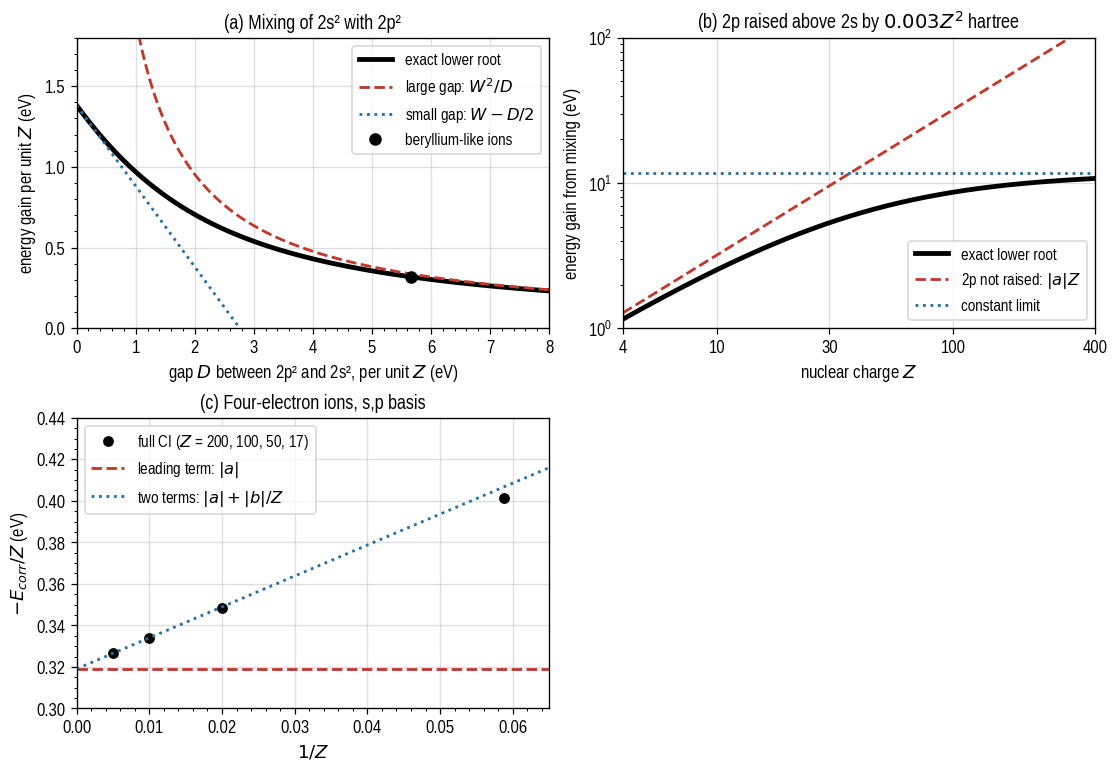

In the nonrelativistic large-$Z$ limit, the valence pair of a beryllium-like ion is a two-state problem: 2s² and 2p² (¹S), separated by $D$ and coupled by $W$, both per unit $Z$. Panel (a) plots the energy gain $g(D)$ at fixed $W$. It also contains the composition of the state. Only the 2p² diagonal element depends on $D$, so the Hellmann–Feynman theorem gives the 2p² weight as

$$w=-\frac{dg}{dD}.$$

At $D=0$ the black curve leaves the axis along the dotted line of slope $-\tfrac12$: equal mixing. For the ions, take the fall of the black curve between $D=4$ and $8$ eV, an interval around the marker, and divide by 4 eV. About one twentieth of the state is 2p².

Heights give a second route. The amplitude ratio is $g/W$, and $W$ is the curve's left intercept, so

$$w=\frac{(g/W)^2}{1+(g/W)^2}.$$

The marker's height confirms the chord estimate.

The second route also works in panel (b), a model with 2p artificially raised; there $g$ is the plotted gain divided by $Z$. At $Z=100$, $g\approx0.086$ eV and $W\approx1.38$ eV give $w\approx0.4\%$. Towards larger $Z$ the gain levels off, while the weight producing it falls as $1/Z^2$.